# Disc of least confusion under spherical aberration: solution key

## Question

A Gaussian-beam writer operates at 100000 V. Its final lens has the third-order spherical aberration coefficient $C_s =$ 40 mm, referred to the image side, and the aperture half-angle at the image is $a =$ 0.005 rad.

1. Show by two independent methods that the smallest geometric disc has diameter $d = C_s a^3/2$ and lies at the distance $\tfrac34 C_s a^2$ from the paraxial focus towards the lens. (16 marks)
2. State what each method assumes. (2 marks)
3. Evaluate the result for this writer and compare it with the discs at the paraxial and marginal foci. (2 marks)

## Conventions

The beam travels along $+z$, and $z=0$ is the paraxial focus. The lens lies at $z<0$. A plane in image space is labelled by

$$s=-z ,$$

so $s>0$ means a displacement from the paraxial focus towards the lens. The source is a point on the axis, the lens is rotationally symmetric, and image space is free of fields. The aperture passes all rays with inclination between $0$ and $a$, at every azimuth. The coefficient $C_s$ is positive.

The geometric disc in the plane $s$ is the set of points hit by these rays. Its radius $R(s)$ is the largest distance from the axis at which a ray meets the plane. The task is to minimise $R(s)$ over $s$.

## 1A. First derivation: marginal ray and caustic (8 marks)

**Ray equation.** Third-order spherical aberration means that a ray of inclination $\theta$ crosses the axis at the distance $C_s\theta^2$ before the paraxial focus, that is, at $s=C_s\theta^2$. Image space is field-free, so the ray is straight. Take a ray that approaches the axis from the side $x>0$. Its height in the plane $s$ is its slope times the distance still to go to the crossing:

$$x(\theta,s)=\theta\,(s-C_s\theta^2),\qquad 0\le\theta\le a. \tag{1}$$

The slope $\tan\theta$ has been replaced by $\theta$. The difference is of order $\theta^3$. For planes with $s$ of order $C_sa^2$ it changes $x$ at order $a^5$, beyond the third order kept here.

A positive $x$ means that the ray has not yet crossed the axis, and a negative $x$ means that it has. The radius is

$$R(s)=\max_{0\le\theta\le a}|x(\theta,s)| .$$

**Candidates for the outermost ray.** For fixed $s$ the extreme values of $x$ lie at the ends of the interval or at a stationary point. At $\theta=0$ the height is zero. At the other end stands the marginal ray,

$$x(a,s)=a\,(s-C_sa^2). \tag{2}$$

The stationary point follows from

$$\frac{\partial x}{\partial\theta}=s-3C_s\theta^2=0
\quad\Longrightarrow\quad
\theta_c=\sqrt{\frac{s}{3C_s}} .$$

It lies in the aperture for $0\le s\le 3C_sa^2$. Its height is

$$x_c(s)=\theta_c\left(s-\frac{s}{3}\right)=\frac{2s}{3}\sqrt{\frac{s}{3C_s}}=2C_s\theta_c^3 . \tag{3}$$

As $s$ varies, equation (3) traces the caustic, the curve which neighbouring rays touch. Hence

$$R(s)=\max\bigl\{x_c(s),\;a\,|s-C_sa^2|\bigr\},\qquad 0\le s\le 3C_sa^2. \tag{4}$$

**Balance of the two.** On $0\le s\le C_sa^2$ the caustic height $x_c$ rises with $s$ from zero. The marginal height $a(C_sa^2-s)$ falls from $C_sa^3$ to zero. The two are therefore equal at one plane in this interval. Write $u=\theta_c/a$, so that $s=3C_sa^2u^2$. Equality requires

$$2C_sa^3u^3=C_sa^3(1-3u^2),$$

or

$$2u^3+3u^2-1=(u+1)^2(2u-1)=0 .$$

The root with $u\ge0$ is $u=\tfrac12$. The ray that touches the caustic at this plane thus has half the inclination of the marginal ray. The plane and its radius are

$$s^*=\frac34C_sa^2,\qquad R^*=2C_s\left(\frac a2\right)^3=\frac14C_sa^3. \tag{5}$$

**Proof that this is the global minimum.** All other planes fall into four groups.

- For $s<0$, the marginal ray has $|x|=a(C_sa^2-s)>C_sa^3>R^*$.
- For $0\le s<s^*$, the marginal ray lies farther out than at $s^*$, so $R(s)>R^*$.
- For $s^*<s\le3C_sa^2$, the caustic lies farther out than at $s^*$, so $R(s)>R^*$.
- For $s>3C_sa^2$, the marginal ray has $x>2C_sa^3>R^*$.

The minimum is therefore unique, and the diameter is

$$d=2R^*=\frac12C_sa^3 .$$

**Marks:** ray equation 2, caustic height 2, balance condition and root 2, proof of the minimum 2.

## 1B. Second derivation: action function and a two-zone bound (8 marks)

This route does not start from a statement about axis crossings. It obtains the rays from the action of the electrons, and it finds the minimum from an inequality, without differentiating the disc radius or using the caustic.

**Action in image space.** Let the momentum of an electron be $P\nabla S$, where $P$ is its constant magnitude in field-free space. Then $|\nabla S|=1$. Let $\mathbf r=(x,y)$ be the transverse position and $\mathbf q$ the transverse part of $\nabla S$, with magnitude $q$. For small $q$,

$$\frac{\partial S}{\partial z}=\sqrt{1-q^2}\simeq1-\frac{q^2}{2} .$$

For each constant $\mathbf q$ this equation has the plane-wave solution

$$S=\mathbf q\cdot\mathbf r+z\left(1-\frac{q^2}{2}\right)+g(\mathbf q), \tag{6}$$

with a constant $g(\mathbf q)$ that the lens determines. The action of the whole beam is the value of (6) at which $S$ is stationary in $\mathbf q$. At such a point the variation of $\mathbf q$ with position does not contribute to the first derivatives of $S$. They remain $\mathbf q$ and $1-q^2/2$, so the stationary value solves the same equation.

**Form of the lens term.** Rotational symmetry and smoothness make $g$ a power series in $q^2$. Its constant term does not affect rays. Its term in $q^2$ combines with $-zq^2/2$ and shifts the origin of $z$. Placing the origin at the paraxial focus removes it. The lowest remaining term is quartic, and its coefficient is written as

$$g(\mathbf q)=-\frac{C}{4}\,q^4 .$$

The next term of the square root in the action would be $-zq^4/8$. With $z$ of order $Ca^2$ it is of sixth order in $a$ and is dropped with the other terms of that order.

**Rays.** Stationarity of (6) with respect to $\mathbf q$ gives

$$\mathbf r-z\mathbf q-Cq^2\mathbf q=0,
\qquad\text{so}\qquad
\mathbf r=\mathbf q\,(z+Cq^2). \tag{7}$$

A ray with $q\neq0$ crosses the axis at $z=-Cq^2$. This identifies $C$ with the coefficient $C_s$ of the question. With $s=-z$, the distance from the axis is $|\rho(q,s)|$, where

$$\rho(q,s)=q\,(s-C_sq^2),\qquad 0\le q\le a. \tag{8}$$

Here $q=\sin\theta$. At the order kept, the aperture limit is $q=a$.

**A lower bound for every plane.** Compare the marginal zone $q=a$ with an inner zone $q=b$, where $0<b<a$. Combine their heights so that the plane position $s$ cancels:

$$\frac ab\,\rho(b,s)-\rho(a,s)=C_sa\,(a^2-b^2). \tag{9}$$

Both heights have magnitude at most $R(s)$. The triangle inequality gives

$$C_sa\,(a^2-b^2)\le\left(\frac ab+1\right)R(s),$$

and hence

$$R(s)\ge C_s\,ab\,(a-b). \tag{10}$$

This holds for every plane $s$ and every inner zone $b$. The strongest bound has the largest product $b(a-b)$. Since

$$b(a-b)=\frac{a^2}{4}-\left(b-\frac a2\right)^2 ,$$

this occurs at $b=a/2$, and

$$R(s)\ge\frac14C_sa^3\qquad\text{for every }s. \tag{11}$$

No choice of focus can give a smaller disc.

**The bound is attained.** Equality in (11) requires both zones to lie at the radius $C_sa^3/4$ with opposite signs, $\rho(a/2,s)>0$ and $\rho(a,s)<0$. The marginal condition reads

$$a\,(s-C_sa^2)=-\frac14C_sa^3
\quad\Longrightarrow\quad
s^*=\frac34C_sa^2 .$$

No other plane can reach the bound. It remains to check that at $s^*$ no other zone lies farther out. Put $q=a\cos\varphi$ with $0\le\varphi\le\pi/2$. Then

$$\rho(q,s^*)=C_sa^3\left(\frac34\cos\varphi-\cos^3\varphi\right)
=-\frac14C_sa^3\cos3\varphi , \tag{12}$$

by the identity $\cos3\varphi=4\cos^3\varphi-3\cos\varphi$. The magnitude of the cosine does not exceed 1, so $R(s^*)=C_sa^3/4$. The smallest disc again has

$$d=\frac12C_sa^3,\qquad s^*=\frac34C_sa^2 .$$

**Marks:** action and rays 3, lower bound 3, attainment and uniqueness 2.

## 2. What each route assumes (2 marks)

**Common premises.** Both routes take an axial point source, a rotationally symmetric lens, a filled circular aperture and a field-free image space. Both use one electron energy, small angles and third-order aberration. Both define the disc by its outermost ray, so the distribution of current inside the disc does not enter. Forces between the electrons are left out.

**First derivation.** It takes the quadratic law for the axis crossing, $s=C_s\theta^2$, as the definition of spherical aberration. It then uses straight rays and the differentiability of their height with respect to $\theta$.

**Second derivation.** It assumes that the momenta in image space are the gradient of an action and that the lens term is a smooth function of $\mathbf q$. The quadratic crossing law then follows from the quartic term. The minimisation uses the triangle inequality and a trigonometric identity.

**The ray premise for this writer.** Electrons accelerated from rest through the voltage $U$ have the relativistic wavelength

$$\lambda=\frac{h}{\sqrt{2m_eeU\left(1+\dfrac{eU}{2m_ec^2}\right)}} ,$$

which is 0.00370 nm here. At the rim of the aperture the quartic term of the action has the magnitude $C_sa^4/4$, or 1.69 wavelengths. This is less than two wavelengths. The use of rays is therefore a premise of the calculation and is not justified here by a large phase. The diameters below are geometric diameters and contain no diffraction.

## 3. Evaluation for the writer (2 marks)

Once $C_s$ is given, the voltage does not enter the geometric result. The smallest disc has

$$d=\frac12C_sa^3 ,$$

which is 2.50 nm. It lies 750 nm from the paraxial focus towards the lens.

For comparison, equation (4) at $s=0$ gives the diameter $2C_sa^3$. At the marginal focus, $s=C_sa^2$, the marginal ray is on the axis and the caustic sets the diameter $4C_sa^3/(3\sqrt3)$.

| Plane | Distance $s$ (nm) | Diameter (nm) |
|---|---:|---:|
| Paraxial focus | 0 | 10 |
| Least confusion | 750 | 2.50 |
| Marginal focus | 1000 | 3.85 |

The diameter at the paraxial focus is four times the smallest diameter.

**Check by a focus offset.** Let the resist plane miss the best plane by $\delta =$ 100 nm. If it is displaced towards the paraxial focus, the marginal ray sets the disc, and

$$d_-=d+2a\delta ,$$

which is 3.50 nm. If it is displaced towards the lens, the caustic sets the disc, and

$$d_+=\frac43(s^*+\delta)\sqrt{\frac{s^*+\delta}{3C_s}} ,$$

which is 3.02 nm. Both diameters exceed that of the best plane. The larger one belongs to the displacement towards the paraxial focus.

Why does the disc grow faster towards the paraxial focus than towards the lens? The diameters set by the marginal ray and by the caustic are plotted against $s$ for $C_s =$ 40 mm and $a =$ 0.005 rad, and the larger of the two is the diameter of the disc. The curves cross at the plane of least confusion, where the marginal-ray curve, which sets the disc on the side of the paraxial focus, is steeper than the caustic curve, which sets it on the side of the lens.

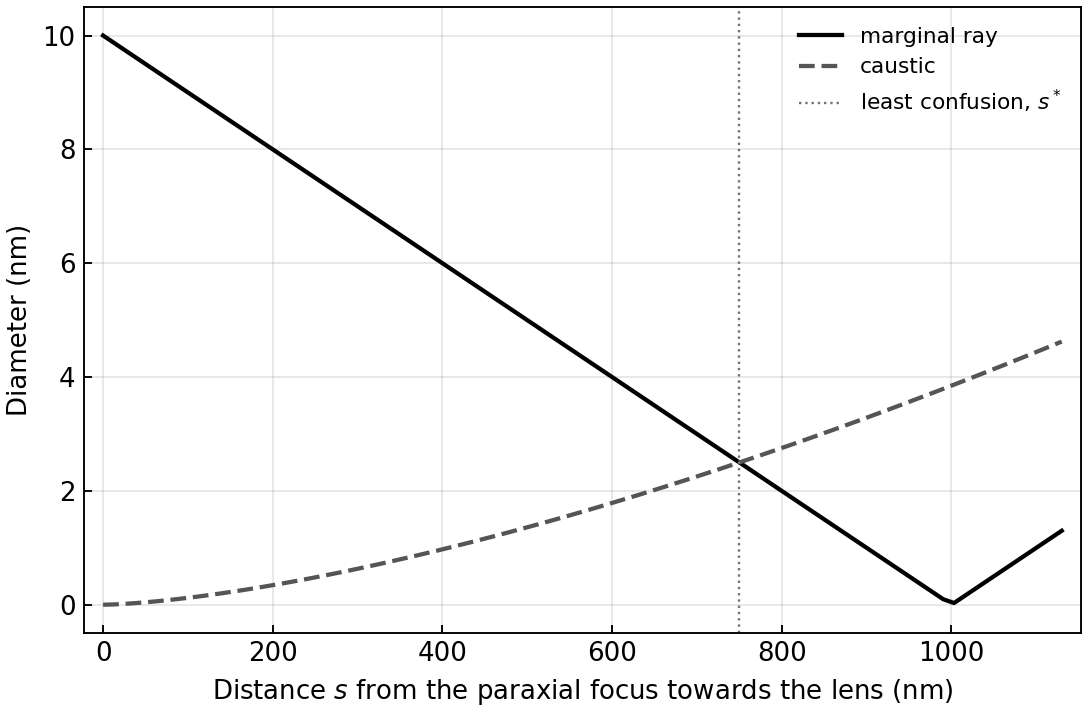

**Marks:** diameter and position 1, comparison 1.